# Choosing a size correction for CISD

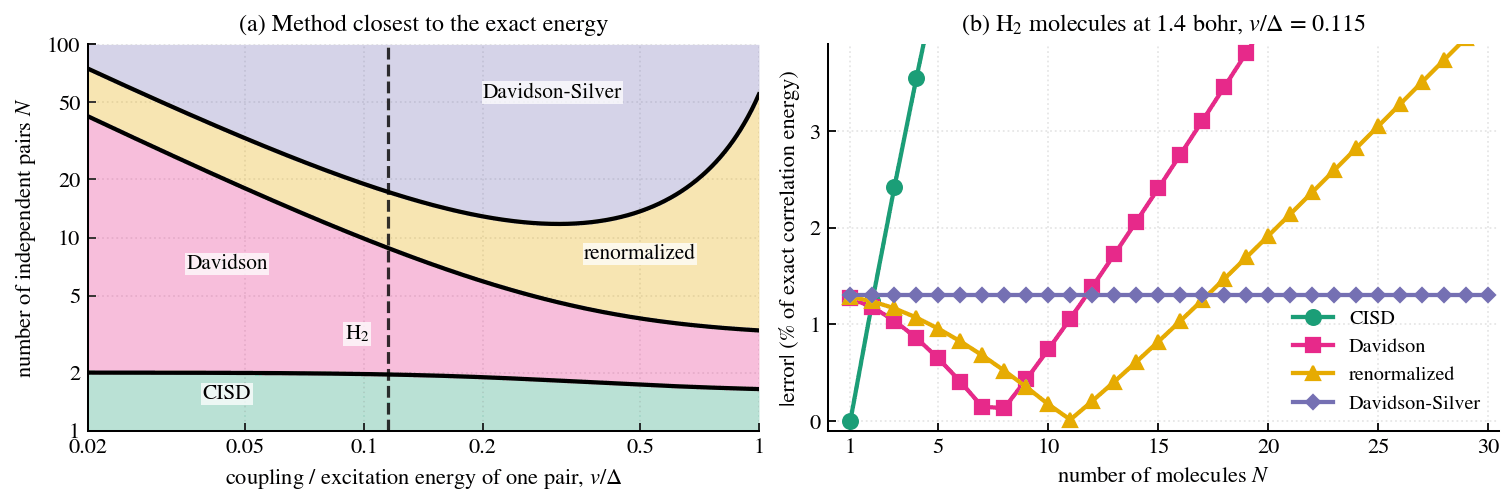

CISD misses simultaneous excitations of several electron pairs. Three corrections estimate their energy from the CISD correlation energy $E_c$ and reference weight $c_0^2$: Davidson adds $(1-c_0^2)E_c$; the renormalized form divides this by $c_0^2$, Davidson-Silver by $2c_0^2-1$. The test system is $N$ noninteracting pairs, each with two configurations separated by $\Delta$ and coupled by $v$. Panel (b) realizes it with distant H₂ molecules in a minimal basis, where the exact energy is known.

**1. Which method should you use for one molecule in (b)?**

The one whose marker lies at zero. A single pair has no partner to be excited with, so any correction adds energy that doesn't exist.

**2. What changes at the foot of the magenta and yellow V shapes?**

The sign of the error. On the left, the corrections overshoot because they also count a pair excited together with itself, a share $1/N$ of the leading term. On the right, they undershoot because the higher powers of $1-c_0^2$ are absent from Davidson's form and too small in the renormalized one. At the foot, the two faults cancel.

**3. Can you predict the height of the flat line from $w=v/\Delta$?**

Yes. The Davidson-Silver total is $-Nv^2/\Delta$, whereas the exact one is about $-(Nv^2/\Delta)(1-w^2)$ for small $w$. The relative overshoot is therefore about $w^2=0.115^2\approx0.013$, whatever $N$ is. Check it on the axis of (b).

**4. Why does the uppermost boundary in (a) rise towards both sides?**

On this boundary, the renormalized form undershoots by as much as Davidson-Silver overshoots.

At weak coupling the overshoot is $w^2$, and the renormalized total lies below Davidson-Silver in magnitude by a fraction of about $(Nw^2)^2$. Setting this gap to $2w^2$ gives $N\approx\sqrt2/w$: halving the coupling doubles the switching size. At $w=0.02$ this predicts 71; compare the curve's left end.

At $w=1$, Davidson-Silver overshoots by 62%. The renormalized form remains the better choice until it misses 62% of the energy, which takes many pairs. Interacting pairs can shift these boundaries, so the map is no selection rule for real molecules.